# Depletion overshoot from incomplete donor ionisation

A reverse voltage step sweeps the free electrons out of part of an n-type layer and exposes the charge of the ionised donors. If some donors are still neutral, the depleted layer must at first reach further to hold the voltage, and it contracts as those donors emit their electrons. The width $W(t)$ is derived below twice: from Poisson's equation, and by counting the charge that each emission moves. At each **Predict**, write down your answer before reading on.

## 1. The model

A planar p⁺n junction lies at $x=0$. The n layer fills $0<x<L$ and has permittivity $\varepsilon$ and uniform donor density $N$. The elementary charge is $q>0$, the free-electron density is $n$, and the ionised fraction of the donors is $f$. Sheet charges, capacitances and currents are taken per unit area.

Let $U$ be the potential of the neutral n side relative to the p⁺ side. Before the step it equals $V_0>0$, the built-in voltage plus any earlier reverse bias. The step raises it to $V_0+V$, with $V>0$.

- **P1, one-sided junction.** The p⁺ side acts as a conducting sheet at $x=0$. It carries the countercharge and takes up no voltage.
- **P2, donors.** The n layer has one donor level and no acceptors. A neutral donor emits at a rate $e_n$ that is the same at every place and time, whatever the field. An ionised donor captures at the rate $c_n n$. No other process creates or removes carriers.
- **P3, sharp edge.** In the depleted layer $0<x<W$ we set $n=0$, and an emitted electron leaves for the n side at once. Beyond the edge the material is neutral and free of field, and $W<L$. The thermal voltage $k_BT/q$ is taken as small against $V_0$, and the charging time of the neutral part as short against the rise time of the step.
- **P4, stationary start.** Before the step the edge lies at $W_0$. The donors inside it have emitted and cannot recapture, so $f=1$ there. Beyond it they are in equilibrium, with $f=f_0<1$.
- **P5, fast step.** The rise time obeys $e_nt_r\ll1$, and no donor is allowed to change its state during the rise. The step ends at $t=0$, and the source then holds $U$ constant.

By P2 the ionised fraction obeys

$$\frac{\partial f}{\partial t}=e_n(1-f)-c_n n f. \tag{1}$$

In neutral material at equilibrium the left side vanishes and $n=f_0N$. With $n_1=e_n/c_n$,

$$\frac{f_0^2}{1-f_0}=\frac{n_1}{N},\qquad f_0=\frac{2}{1+\sqrt{1+4N/n_1}}. \tag{2}$$

Take non-degenerate electrons and a level of degeneracy 2 at a depth $E_D$ below the conduction band edge. Equilibrium statistics then give $1/f=1+2(n/N_c)\exp(E_D/k_BT)$, while the stationary form of (1) gives $1/f=1+n/n_1$. The two agree if

$$n_1=\frac{N_c}{2}\exp\left(-\frac{E_D}{k_BT}\right),\qquad N_c=2\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}, \tag{3}$$

where $m$ is the density-of-states mass, with all valleys included.

> **Predict.** The step has just emptied a slice of formerly neutral material. What is its charge density?

It is $qNf_0$. The step removes the $f_0N$ free electrons per unit volume, and by P5 the bound ones stay on their donors.

## 2. Route A: solve for the charge profile and the potential

This route finds the charge density at each instant and then requires that it support the applied voltage.

### A1. The occupation

The state of a donor depends on how long it has been in the depleted layer. We therefore adopt a trial history, to be checked in A4: after the step the edge does not advance, and it stays beyond $W_0$. Every point in $W_0<x<W(t)$ has then been free of electrons since $t=0$.

> **Predict.** Which term of (1) survives at such a point, and does the solution depend on $x$?

The capture term vanishes with $n$, which leaves $\partial(1-f)/\partial t=-e_n(1-f)$. All these points start from $f_0$ at the same time and share the same rate. Their ionised fraction is thus one function of time,

$$g(t)=1-(1-f_0)\exp(-e_nt). \tag{4}$$

The charge density $\rho$ has three zones: $qN$ for $0<x<W_0$, $qNg(t)$ for $W_0<x<W$, and zero beyond $W$.

### A2. The voltage held by a charge profile

The potential $\psi$ obeys Poisson's equation $\psi''=-\rho/\varepsilon$, with $\psi(0)=0$, $\psi(W)=U$ and $\psi'(W)=0$.

> **Predict.** Is $U$ fixed by the total depleted charge, or does the position of the charge matter?

Integrate by parts:

$$U=\int_0^W\psi'\,dx=\big[x\psi'\big]_0^W-\int_0^W x\psi''\,dx.$$

The bracket vanishes at both ends, so

$$U=\frac1\varepsilon\int_0^W x\,\rho(x)\,dx. \tag{5}$$

The voltage is the first moment of the charge divided by $\varepsilon$. Each charge contributes in proportion to its distance from the junction.

### A3. The width

Before the step $\rho=qN$ up to $W_0$, and (5) gives

$$W_0^2=\frac{2\varepsilon V_0}{qN}. \tag{6}$$

> **Predict.** After the step, does $g$ divide the whole voltage $V_0+V$ in the formula for $W^2$, or a part of it?

Insert the three zones into (5):

$$V_0+V=\frac{qN}{2\varepsilon}\left[W_0^2+g\,(W^2-W_0^2)\right].$$

By (6) the first term on the right equals $V_0$. The charge of the inner zone still contributes $V_0$ to (5), and that of the partly ionised zone contributes $V$. Solving for the width gives

$$\boxed{W(t)=\sqrt{W_0^2+\frac{2\varepsilon V}{qN\,g(t)}}=\sqrt{\frac{2\varepsilon}{qN}\left(V_0+\frac{V}{g(t)}\right)}} \tag{7}$$

### A4. The check of the trial history

Equation (7) gives $W>W_0$ at all times. With a dot for the time derivative, it also gives

$$\dot W=-\frac{\varepsilon V}{qNg^2W}\,\dot g,\qquad \dot g=(1-f_0)\,e_n\exp(-e_nt)>0.$$

Hence $\dot W<0$, and both parts of the trial history hold.

> **Predict.** The retreating edge leaves behind donors that are ionised beyond $f_0$. Does their recapture of electrons alter (7)?

It does not. By P3 that strip is neutral, with $n=fN$. A capture removes one free electron and one positive charge at the same place, so $\rho$ stays zero and the strip adds nothing to (5).

## 3. Route B: count the charge moved by each event

This route starts again from P1 to P5 and uses no result of Route A. It treats the p⁺ sheet and the neutral n material as the two plates of a capacitor and follows the small charges that arrive on them. Let $Q$ be the positive charge of the depleted layer, so that the p⁺ sheet carries $-Q$.

### B1. Charging the capacitor

Move a small amount of electron charge, of magnitude $dQ$, from the edge through the source to the p⁺ sheet. By superposition, the fixed charges between the plates do not affect the change of field, which has the uniform magnitude $dQ/\varepsilon$. To first order,

$$dU=\frac{W}{\varepsilon}\,dQ. \tag{8}$$

> **Predict.** How far does the edge move for a given $dQ$ in slow charging, and how far in the fast step?

In slow charging each uncovered donor has time to ionise, so $dQ=qN\,dW$. The stationary starting state can be built in this way from zero width. Integrating $dU=qNW\,dW/\varepsilon$ up to $V_0$ gives $W_0^2=2\varepsilon V_0/(qN)$.

In the fast step the edge yields its free electrons and keeps its neutral donors, so $dQ=qNf_0\,dW$. It moves $1/f_0$ times as far for the same charge. Write $W_1$ for the width at the end of the step and integrate (8):

$$V=\frac{qNf_0}{\varepsilon}\int_{W_0}^{W_1}W\,dW,\qquad W_1^2-W_0^2=\frac{2\varepsilon V}{qNf_0}. \tag{9}$$

### B2. Emission at fixed voltage

Now let a few donors at depth $x$ emit. They leave a small positive sheet charge $\sigma$, and their electrons join the plates, which the source connects.

> **Predict.** How is the charge $-\sigma$ shared between the plates? Try the cases $x\to0$ and $x\to W$ first.

Call the added charges $\sigma_p$ on the p⁺ sheet and $\sigma_e$ at the edge. Charge conservation requires $\sigma_p+\sigma_e=-\sigma$. By Gauss's law the added field along $x$ is $\sigma_p/\varepsilon$ to the left of the emitting sheet and $-\sigma_e/\varepsilon$ to its right. The voltage does not change, so $\sigma_p\,x-\sigma_e\,(W-x)=0$. These two conditions give

$$\sigma_e=-\sigma\,\frac{x}{W},\qquad \sigma_p=-\sigma\left(1-\frac{x}{W}\right). \tag{10}$$

The fraction $x/W$ of the emitted charge stays at the edge, and the rest passes through the source.

Electrons that stay at the edge neutralise a strip of the depleted layer. Each emission therefore moves the edge inward, and no new donor is uncovered after $t=0$. Every neutral donor in the layer has been waiting there since the step.

### B3. The number of events

A neutral donor emits in an interval $dt$ with probability $e_n\,dt$, whatever its past. Its probability $P$ of remaining neutral obeys $P(t+dt)=P(t)(1-e_n\,dt)$, so $P=\exp(-e_nt)$. The waiting time thus has the probability density $e_n\exp(-e_nt)$.

The newly depleted zone starts with $N(1-f_0)$ neutral donors per unit volume, and the zone inside $W_0$ has none. The mean number of emissions per unit volume and time in $W_0<x<W$ is

$$r(t)=N(1-f_0)\,e_n\exp(-e_nt).$$

Each event adds one ionised donor, so the density of ionised donors in that zone is

$$\nu(t)=Nf_0+\int_0^t r(t')\,dt'=N\left[1-(1-f_0)\exp(-e_nt)\right]. \tag{11}$$

### B4. The motion of the edge

> **Predict.** To move the edge inward by $|dW|$, how much electron charge must arrive there: $qNf_0|dW|$, $q\nu|dW|$ or $qN|dW|$?

The strip must become neutral, and its present charge density is $q\nu$, so the answer is $q\nu|dW|$. In a time $dt$ a slice $dx$ creates the sheet charge $\sigma=qr\,dx\,dt$. Sum the edge shares (10) over all emitting slices:

$$q\nu\,dW=-qr\,dt\int_{W_0}^{W}\frac{x}{W}\,dx=-qr\,dt\,\frac{W^2-W_0^2}{2W}. \tag{12}$$

> **Predict.** Which combination of $\nu$ and $W$ does (12) conserve?

Set $y=W^2-W_0^2$, so that $dy=2W\,dW$, and use $r\,dt=d\nu$. Equation (12) becomes $\nu\,dy+y\,d\nu=0$, so the product $\nu y$ is constant. Its value at $t=0$ follows from (9) and is $Nf_0(W_1^2-W_0^2)=2\varepsilon V/q$. Therefore

$$W(t)=\sqrt{W_0^2+\frac{2\varepsilon V}{q\,\nu(t)}}.$$

By (11), $\nu=Ng$, and this is the result (7).

### B5. A cross-check through the current

The shares $\sigma_p$ in (10) pass through the source. Their sum gives the reverse current after the step:

$$J=\dot Q=qr\int_{W_0}^W\left(1-\frac xW\right)dx=qr\,\frac{(W-W_0)^2}{2W}. \tag{13}$$

The profile of Route A gives instead the charge itself, and with it the magnitude $F$ of the field at the junction:

$$Q=\varepsilon F=qN\left[W_0+g\,(W-W_0)\right]. \tag{14}$$

Differentiate (14), using $g\dot W=-\dot g\,(W^2-W_0^2)/(2W)$ from (7). The result is $\dot Q=qN\dot g\,(W-W_0)^2/(2W)$, which equals (13) because $r=N\dot g$.

## 4. The overshoot

As $t\to\infty$, $g\to1$ and the width tends to the static value $W_s=\sqrt{2\varepsilon(V_0+V)/(qN)}$.

> **Predict.** Is the ratio $W_1/W_s$ above, at or below $f_0^{-1/2}$?

Put $g=f_0$ in (7) and divide by $W_s$:

$$\frac{W_1}{W_s}=\sqrt{\frac{V_0+V/f_0}{V_0+V}}=\sqrt{1+\left(\frac1{f_0}-1\right)\frac{V}{V_0+V}}. \tag{15}$$

The ratio lies between 1 and $f_0^{-1/2}$, because $V/(V_0+V)$ lies between 0 and 1. For a large step, $V_0/V\to0$, the results become

$$\boxed{W(t)\simeq\sqrt{\frac{2\varepsilon V}{qN\,g(t)}},\qquad \frac{W_1}{W_s}\simeq f_0^{-1/2}} \tag{16}$$

The width (7) exceeds the width in (16) by the factor $\sqrt{1+gV_0/V}$, which is at most $\sqrt{1+V_0/V}$.

> **Predict.** Does the junction field overshoot too?

It does not. The current (13) is positive, so $F=Q/\varepsilon$ rises steadily to its static value. For $V\gg V_0/f_0$, equation (14) gives $F\simeq\sqrt{2qNgV/\varepsilon}$, and the first field is $f_0^{1/2}$ times the static one.

> **Predict.** For small $f_0$, does the width take about $1/e_n$ to halve?

To find when the edge passes a position $W_*$ between $W_s$ and $W_1$, solve (7) for $g$ and (4) for $t$:

$$g_*=\frac{2\varepsilon V}{qN(W_*^2-W_0^2)},\qquad t_*=\frac1{e_n}\ln\frac{1-f_0}{1-g_*}. \tag{17}$$

For a large step, halving the width needs $g_*=4f_0$, which can be reached if $f_0<1/4$. To first order in $f_0$ the time is then $3f_0/e_n$. Emission by a fraction $3f_0$ of the donors is enough to quadruple the charge density.

## 5. A model of nitrogen-doped 4H-SiC

Take $T=$ 80 K, $N=$ 10¹⁶ cm⁻³ and $L=$ 20 µm, with a step of 100 V that rises in 20 ns. The nitrogen donors are represented by a single level. The following parameters are assumed, so the results are those of the model:

- depth of the level, $E_D=$ 70 meV;
- density-of-states mass, 0.8 electron masses;
- relative permittivity, 10;
- capture coefficient, $c_n=$ 10⁻⁸ cm³/s;
- electron mobility, $\mu=$ 1000 cm²/(V s).

Equations (2) and (3) give $N_c=$ 2.47 × 10¹⁸ cm⁻³, $n_1=$ 4.81 × 10¹³ cm⁻³ and $f_0=$ 0.0670. The emission time is $1/e_n=1/(c_nn_1)=$ 2.08 µs.

The compiled band gap of 4H-SiC is $E_g=$ 3.26 eV (Deguchi 2016, temperature not stated). Assume that it holds at $T$, that the Fermi level of the p⁺ side lies at the valence band edge, and that there is no bias before the step. Then $qV_0=E_g-k_BT\ln[N_c/(f_0N)]$, which gives $V_0=$ 3.20 V and $W_0=$ 0.595 µm.

> **Predict.** Use $f_0$ and (16) to estimate the overshoot before reading the table.

Equations (4), (7) and (14) give:

| $e_nt$ | $g$ | $W$ (µm) | $F$ (kV/cm) |
|---|---|---|---|
| 0 | 0.0670 | 12.9 | 256 |
| 1/10 | 0.156 | 8.44 | 329 |
| 1 | 0.657 | 4.15 | 530 |
| 3 | 0.954 | 3.46 | 601 |
| $\infty$ | 1 | 3.38 | 611 |

The overshoot (15) is 3.81, just below the large-step value $f_0^{-1/2}=$ 3.86. By (17) the width falls to $W_1/2$ after 0.509 µs, or 0.245 of the emission time.

The width drops steeply at first and has lost most of its overshoot by $t=1/e_n$, well ahead of an exponential that runs from $W_1$ to $W_s$ at the emission rate. The plot shows this for the step of 100 V at 80 K, where $f_0$ is so small that the first few emissions multiply the charge density. The large-step form (16) lies just below the full result (7) throughout.

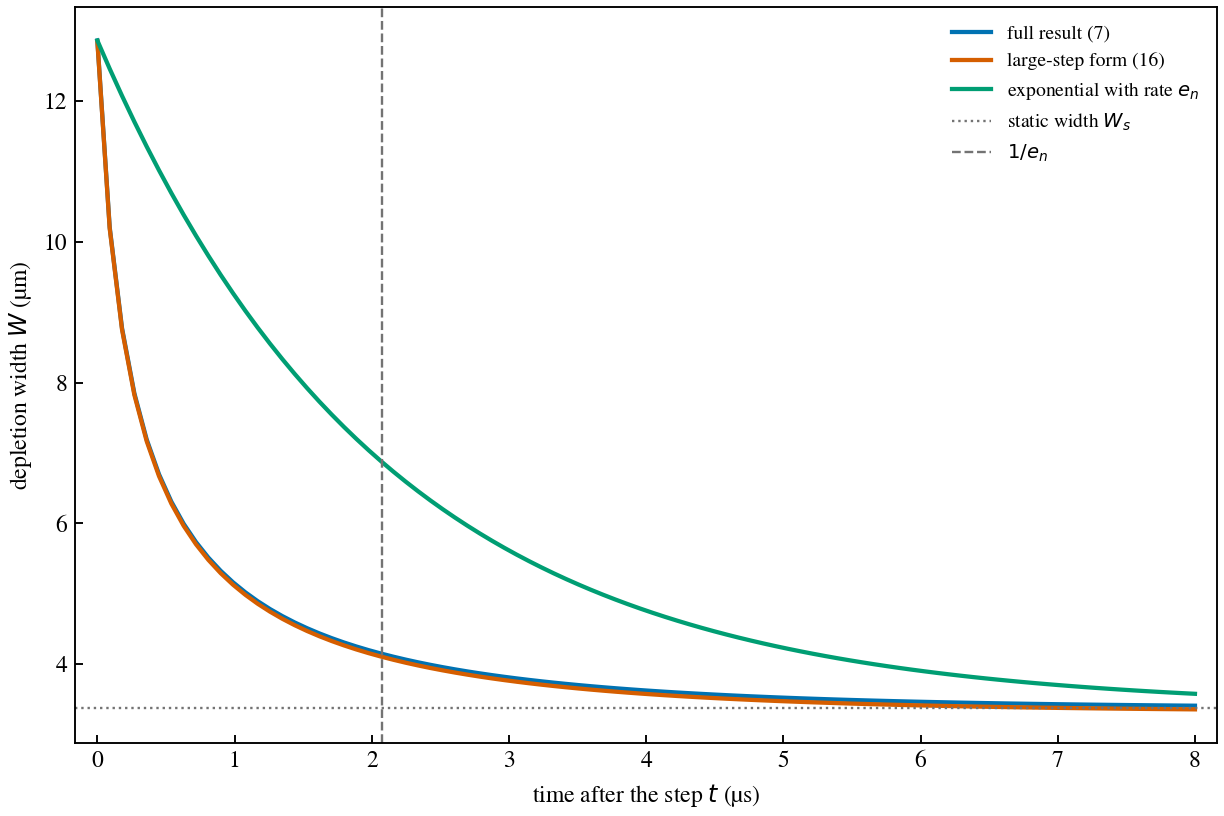

The scales can now be compared with P3 and P5. The neutral part has resistance $(L-W)/(q\mu f_0N)$ during the step, and the depleted layer has capacitance $\varepsilon/W$. Their product, the charging time, is largest at $W=W_0$, where it is 0.269 ns. This is shorter than the rise time, and $e_nt_r=$ 0.0096. The thermal voltage is 6.89 mV, small against $V_0$.

By (9), the condition $W_1<L$ requires $V<f_0\,qN(L^2-W_0^2)/(2\varepsilon)$, which is 242 V here. The chosen step meets it. The bound is $f_0$ times the step that would deplete the layer in the static state.

## 6. What each route assumes

Both routes rest on P1 to P5, but they use them at different points.

| Premise | In Route A | In Route B |
|---|---|---|
| P1 | The whole voltage falls across the n layer in (5). | The p⁺ sheet is a fixed plate. |
| P2 | One rate holds at all $x$, so $g$ comes out of the moment integral. | One waiting-time law holds for all donors, so $r$ comes out of the sum (12). |
| P3 | Capture drops out of (1), and $\psi'(W)=0$. | The edge is a movable plate that receives the electrons at once. |
| P4 | The charge of the inner zone contributes $V_0$ to (5). | No events occur inside $W_0$. |
| P5 | The occupation starts at $f_0$, and $U$ is fixed in (5). | The step obeys (9), and the shares (10) are taken at fixed $U$. |

**Route A** assumes a continuous charge density governed by the rate equation (1). It also needs a trial history for the edge, which it confirms afterwards. It needs no initial width, because (5) ties the width to the charge profile at each instant.

**Route B** assumes that the donors emit independently and without memory. It takes them to be numerous enough that counts can be replaced by their means and the charge of each slice by a uniform sheet. It needs no trial history, because the sign of $\sigma_e$ in (10) fixes the direction of motion. It yields a differential equation, so it needs the separate charging argument (9) for its initial value.

> **Predict.** Does either route need the exponential form of $g$ to reach (7)?

Neither does. Route A needs the ionised fraction to be uniform in $W_0<x<W$ and not to decrease. Route B needs $r$ to be uniform there and not negative. For several uniform donor species with densities $N_i$, each with its own initial fraction and emission rate, (7) therefore holds with $Ng$ replaced by $\sum_iN_ig_i(t)$. Each $g_i$ has the form (4), and $W_0$ follows from (6) with $N=\sum_iN_i$.